# Radial Lévêque law for transport-limited deposition

## Statement

Gas flows steadily outward between two fixed coaxial discs a distance $h$ apart. The volume flow is $Q$, measured at reactor temperature and pressure. The face $z=0$ is inert for $r<r_0$ and absorbs every precursor molecule that reaches it for $r>r_0$. The precursor enters this region at molar concentration $c_0$ and has diffusion coefficient $D$. Under premises 1–5 below, the molar flux into the absorbing face, counted positive toward it, is

$$
N(r)=\frac{c_0D^{2/3}}{9^{1/3}\,\Gamma(4/3)}\left[\frac{6Q}{\pi h^2\,(r^2-r_0^2)}\right]^{1/3},\qquad r>r_0 .
$$

The numerical prefactor $1/[9^{1/3}\Gamma(4/3)]$ is 0.538. The mean flux over the annulus from $r_0$ to $r$ is

$$
\bar N(r)=\tfrac32\,N(r).
$$

Two first-order corrections are also proved:

- The curvature of the velocity profile changes the flux by $-c_0D/(5h)$.
- Inertia changes the wall shear rate by the fraction $-Qh/(70\pi\nu r^2)$, where $\nu$ is the kinematic viscosity.

## Premises

1. The flow is axisymmetric, without swirl, and purely radial. Density, viscosity $\mu$ and $D$ are constant, and the gas is isothermal.
2. The gas does not slip at the discs, and inertia is dropped from the momentum equation.
3. The precursor is dilute, so its uptake leaves the velocity unchanged. It does not react in the gas. Radial diffusion is dropped against diffusion along $z$.
4. At $r=r_0$ the concentration is $c_0$ across the gap. For $r>r_0$, $c=0$ at $z=0$. The opposite disc is inert.
5. The depleted layer is thin compared with $h$. Within it the velocity is replaced by its tangent at the wall, and the outer condition becomes $c\to c_0$ as $z\to\infty$.

## Proof

### Step 1: velocity and wall shear rate

For a purely radial velocity $u(r,z)$, continuity reads $\partial(ru)/\partial r=0$, so $u=f(z)/r$. The radial momentum equation without inertia is

$$
0=-\frac{\partial p}{\partial r}+\mu\left[\frac{\partial}{\partial r}\left(\frac1r\frac{\partial (ru)}{\partial r}\right)+\frac{\partial^2u}{\partial z^2}\right]
=-\frac{\partial p}{\partial r}+\frac{\mu f''(z)}{r}.
$$

The first viscous term vanishes by continuity. The axial momentum equation gives $\partial p/\partial z=0$. Hence $\mu f''(z)=r\,p'(r)$. The left side depends on $z$ and the right side on $r$, so both are constant and $f$ is quadratic. No slip at $z=0$ and $z=h$ gives $f=Bz(h-z)$. The flow rate fixes $B$:

$$
Q=2\pi r\int_0^h u\,dz=2\pi B\,\frac{h^3}{6}
\quad\Rightarrow\quad B=\frac{3Q}{\pi h^3}.
$$

Therefore

$$
u=\frac{A}{r}\,z\left(1-\frac zh\right),\qquad A=\frac{3Q}{\pi h^2},
$$

and the wall shear rate is $\partial u/\partial z|_{z=0}=A/r$.

### Step 2: removing the radial dependence of the coefficients

With no axial velocity and no radial diffusion, the species balance is $u\,\partial c/\partial r=D\,\partial^2c/\partial z^2$. The wall tangent $u=Az/r$ turns it into

$$
\frac{Az}{r}\frac{\partial c}{\partial r}=D\frac{\partial^2c}{\partial z^2}.
$$

Define $s=(r^2-r_0^2)/2$. Then $\partial/\partial r=r\,\partial/\partial s$, and the factor $r$ cancels the radial decay of the shear rate:

$$
Az\frac{\partial c}{\partial s}=D\frac{\partial^2c}{\partial z^2}.
$$

The conditions are $c=c_0$ at $s=0$ for $z>0$, $c=0$ at $z=0$ for $s>0$, and $c\to c_0$ as $z\to\infty$.

### Step 3: similarity solution

Set $c=c_0\theta(\eta)$ with $\eta=z/g(s)$. Then

$$
\frac{\partial c}{\partial s}=-c_0\,\frac{\eta}{g}\frac{dg}{ds}\,\theta',\qquad
\frac{\partial^2c}{\partial z^2}=\frac{c_0\theta''}{g^2},
$$

where primes on $\theta$ denote derivatives with respect to $\eta$. Substitution gives

$$
\theta''+\left(\frac{A}{D}\,g^2\frac{dg}{ds}\right)\eta^2\theta'=0.
$$

The bracket must be constant for $\theta$ to depend on $\eta$ alone. Choosing the constant 3 and $g(0)=0$ gives

$$
g^3=\frac{9Ds}{A}=\frac{3\pi h^2D\,(r^2-r_0^2)}{2Q}.
$$

As $s\to0$ at fixed $z>0$, $\eta\to\infty$. The inlet and outer conditions thus merge into $\theta(\infty)=1$, while the wall condition is $\theta(0)=0$. The equation $\theta''=-3\eta^2\theta'$ integrates to $\theta'=Ke^{-\eta^3}$. The substitution $v=t^3$ gives

$$
\int_0^\infty e^{-t^3}dt=\frac13\Gamma\!\left(\frac13\right)=\Gamma\!\left(\frac43\right),
$$

so $K=1/\Gamma(4/3)$ and

$$
\theta(\eta)=\frac1{\Gamma(4/3)}\int_0^\eta e^{-t^3}dt .
$$

### Step 4: local flux

Fick's law at the absorbing face gives

$$
N=D\left.\frac{\partial c}{\partial z}\right|_{z=0}=\frac{c_0D}{g\,\Gamma(4/3)}.
$$

From the expression for $g^3$,

$$
\frac1g=\frac1{(9D)^{1/3}}\left[\frac{6Q}{\pi h^2(r^2-r_0^2)}\right]^{1/3}.
$$

Inserting this proves the stated law. The flux varies as $Q^{1/3}$ and $h^{-2/3}$ at fixed $c_0$, $D$, $r_0$ and $r$.

### Step 5: mean flux and material balance

Since $r\,dr=ds$ and $N\propto s^{-1/3}$, the total uptake between $r_0$ and $r$ is

$$
W=\int_{r_0}^{r}2\pi r'N(r')\,dr'=2\pi\cdot\frac32\,sN
=\frac32\,\pi(r^2-r_0^2)\,N(r).
$$

Division by the annular area gives $\bar N=\frac32N(r)$. The singularity of $N$ at $r_0$ is therefore integrable.

The same uptake must equal the precursor missing from the convected stream:

$$
W=\int_0^\infty 2\pi r\,\frac{Az}{r}(c_0-c)\,dz
=2\pi Ac_0g^2\int_0^\infty\eta(1-\theta)\,d\eta .
$$

Integration by parts gives

$$
\int_0^\infty\eta(1-\theta)\,d\eta=\frac12\int_0^\infty\eta^2\theta'\,d\eta=\frac1{6\Gamma(4/3)},
$$

so $W=\pi Ac_0g^2/[3\Gamma(4/3)]$. Inserting $s=Ag^3/(9D)$ and the flux of Step 4 into $W=3\pi sN$ gives the same expression, which closes the balance.

## Corrections to the premises

### Curvature of the velocity profile

Keep the full parabola in the species balance:

$$
Az\left(1-\frac zh\right)\frac{\partial c}{\partial s}=D\frac{\partial^2c}{\partial z^2}.
$$

Retain the outer condition $c\to c_0$ and expand to first order in $g/h$:

$$
\frac{c}{c_0}=\theta(\eta)+\frac gh\,\theta_1(\eta),\qquad \theta_1(0)=\theta_1(\infty)=0 .
$$

Because $g\propto s^{1/3}$,

$$
\frac{\partial}{\partial s}\left[\frac gh\theta_1\right]=\frac{g}{3hs}\,(\theta_1-\eta\theta_1').
$$

Multiplying the balance by $g^2/(c_0D)$, using $Ag^3/D=9s$ and collecting terms of first order gives

$$
\theta_1''+3\eta^2\theta_1'-3\eta\theta_1=3\eta^3\theta'=\frac{3\eta^3e^{-\eta^3}}{\Gamma(4/3)}.
$$

Put $\theta_1=\eta v$ and multiply by $\eta e^{\eta^3}$. The left side becomes a total derivative:

$$
\left(\eta^2e^{\eta^3}v'\right)'=\frac{3\eta^4}{\Gamma(4/3)}
\quad\Rightarrow\quad
\eta^2e^{\eta^3}v'=\frac{3\eta^5}{5\Gamma(4/3)}+k .
$$

A nonzero $k$ would give $v\to-k/\eta$ and $\theta_1\to-k$ at the wall, so $k=0$. With decay at large $\eta$,

$$
\theta_1=-\frac{3\eta}{5\Gamma(4/3)}\int_\eta^\infty t^3e^{-t^3}dt .
$$

The integral from zero to infinity is $\Gamma(4/3)/3$, hence $\theta_1'(0)=-1/5$. The wall gradient then yields

$$
N_{\rm curv}=N-\frac{c_0D}{5h}.
$$

With the film thickness $\delta=c_0D/N=g\,\Gamma(4/3)$, the relative change is $-\delta/(5h)$.

### Inertia

Let $u_0$ be the velocity of Step 1 and $u_1$ its first correction at unchanged $Q$. Radial viscous terms smaller by $h^2/r^2$ are dropped, so the pressure correction $p_1$ depends on $r$ alone at this order. Since $u_0$ has no axial companion,

$$
u_0\frac{\partial u_0}{\partial r}=-\frac1\rho\frac{dp_1}{dr}+\nu\frac{\partial^2u_1}{\partial z^2},
$$

where $\rho$ is the gas density. The left side varies as $r^{-3}$. With $\zeta=z/h$, write

$$
u_1=\frac{A^2h^4}{\nu r^3}\,\varphi(\zeta),\qquad
\varphi''=\kappa-\zeta^2(1-\zeta)^2 ,
$$

where the constant $\kappa$ represents the pressure gradient. No slip requires $\varphi(0)=\varphi(1)=0$, and unchanged flow rate requires $\int_0^1\varphi\,d\zeta=0$. These three conditions fix $\kappa=3/70$ and

$$
\varphi=-\frac{\zeta}{210}+\frac{3\zeta^2}{140}-\frac{\zeta^4}{12}+\frac{\zeta^5}{10}-\frac{\zeta^6}{30}.
$$

From $\varphi'(0)=-1/210$, the relative change of the wall shear rate is

$$
-\sigma(r),\qquad \sigma(r)=\frac{Ah^3}{210\,\nu r^2}=\frac{Qh}{70\pi\nu r^2}.
$$

### Joint condition

Multiplying $(g/h)^3$ by $\sigma(r_0)$ eliminates both $Q$ and $h$:

$$
\left(\frac gh\right)^3\sigma(r_0)=\frac{3}{140}\,\frac D\nu\,\frac{r^2-r_0^2}{r_0^2}.
$$

A larger $Qh$ thins the layer relative to the gap but raises the inertial correction. At fixed $D/\nu$, a smaller $(r^2-r_0^2)/r_0^2$ lowers the product of the two measures.

## Numerical illustration: tetraethoxysilane in nitrogen

Consider a model reactor with an annular substrate from $r_0=$ 150 mm to an outer radius of 160 mm and a gap of 5 mm. The gas is at 900 K and 100 kPa, with a tetraethoxysilane mole fraction of 0.001. The total flow at these conditions is 4000 cm³/s. The assumed transport parameters are $D=$ 0.4 cm²/s and $\nu=$ 1 cm²/s. Perfect absorption and the absence of gas-phase reaction are premises of the model.

The ideal-gas law gives the inlet concentration $c_0=$ 0.0134 mol/m³. At the outer edge:

| Quantity | Value |
|---|---|
| Bracket $6Q/[\pi h^2(r^2-r_0^2)]$ | 9.86 × 10⁴ m⁻¹ s⁻¹ |
| Local flux $N$ | 3.89 × 10⁻⁴ mol m⁻² s⁻¹ |
| Mean flux $\bar N$ over the annulus | 5.83 × 10⁻⁴ mol m⁻² s⁻¹ |
| Film thickness $\delta=c_0D/N$ | 1.38 mm |
| Share of the fed precursor deposited | 10.6 % |

**Growth rate.** Each tetraethoxysilane molecule carries one silicon atom. Let each absorbed molecule leave one SiO₂ unit of mass 60.08 amu in a film of assumed density 2.2 g/cm³. The growth rate is the flux of units times their mass, divided by the film density. It is 10.6 nm/s at the outer edge and 15.9 nm/s on average.

**Layer thickness.** At the outer edge, the concentration reaches 0.99 of $c_0$ at a height of 2.16 mm, which is below the middle of the gap. The curvature correction lowers the edge flux by 5.5 %, to 3.67 × 10⁻⁴ mol m⁻² s⁻¹.

**Inertia.** At $r_0$, the first-order inertial correction lowers the wall shear rate by 4.0 %.

**Radial gradient.** The similarity form gives $\partial c/\partial r=-\eta\,(dg/dr)\,\partial c/\partial z$, with

$$
\frac{dg}{dr}=\frac{2rg}{3(r^2-r_0^2)} .
$$

At the outer edge and $\eta=1$, the radial gradient is therefore 0.053 times the transverse gradient in magnitude. Since $g\propto(r^2-r_0^2)^{1/3}$, this ratio diverges as $r\to r_0$, so the premise of dropped radial diffusion excludes the immediate neighbourhood of the leading edge.

The local flux falls most steeply near the leading edge and flattens toward the outer edge, while the mean flux from $r_0$ to $r$ stays above it by the factor 3/2. Both are plotted against $r$ from the uncorrected law, starting a short distance beyond $r_0$, with $r_0=$ 150 mm, $h=$ 5 mm, $Q=$ 4000 cm³/s, $D=$ 0.4 cm²/s and $c_0=$ 0.0134 mol/m³ held fixed.

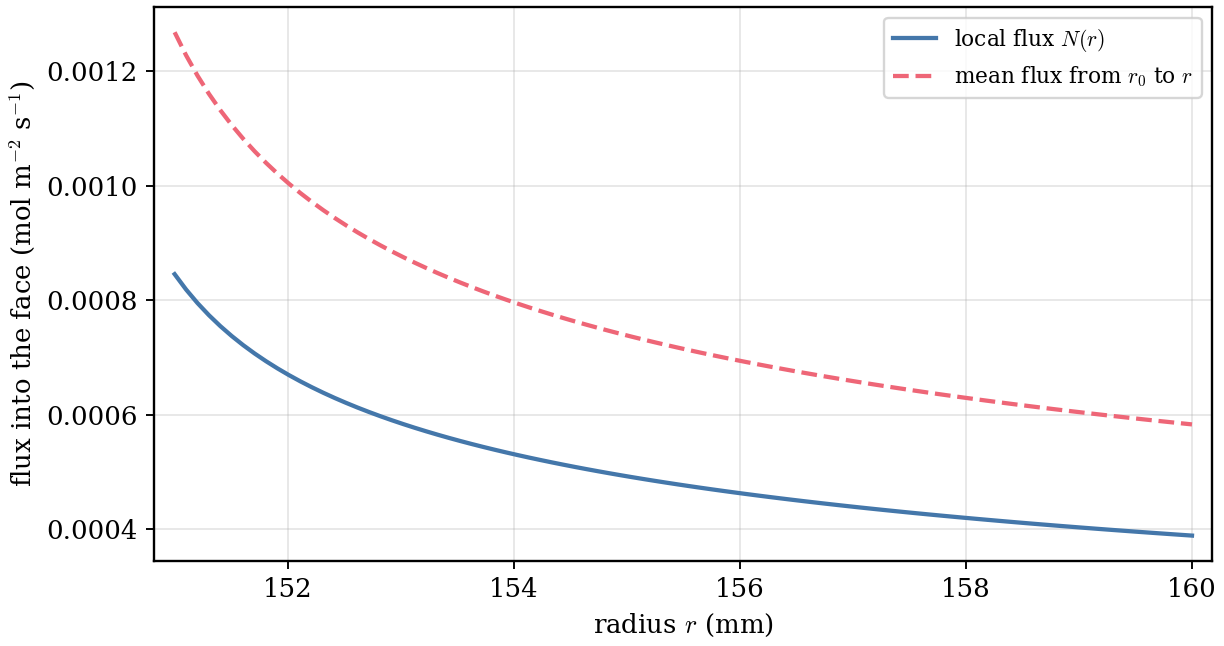

For this model, the radial Lévêque law gives an edge flux of **3.89 × 10⁻⁴ mol m⁻² s⁻¹**.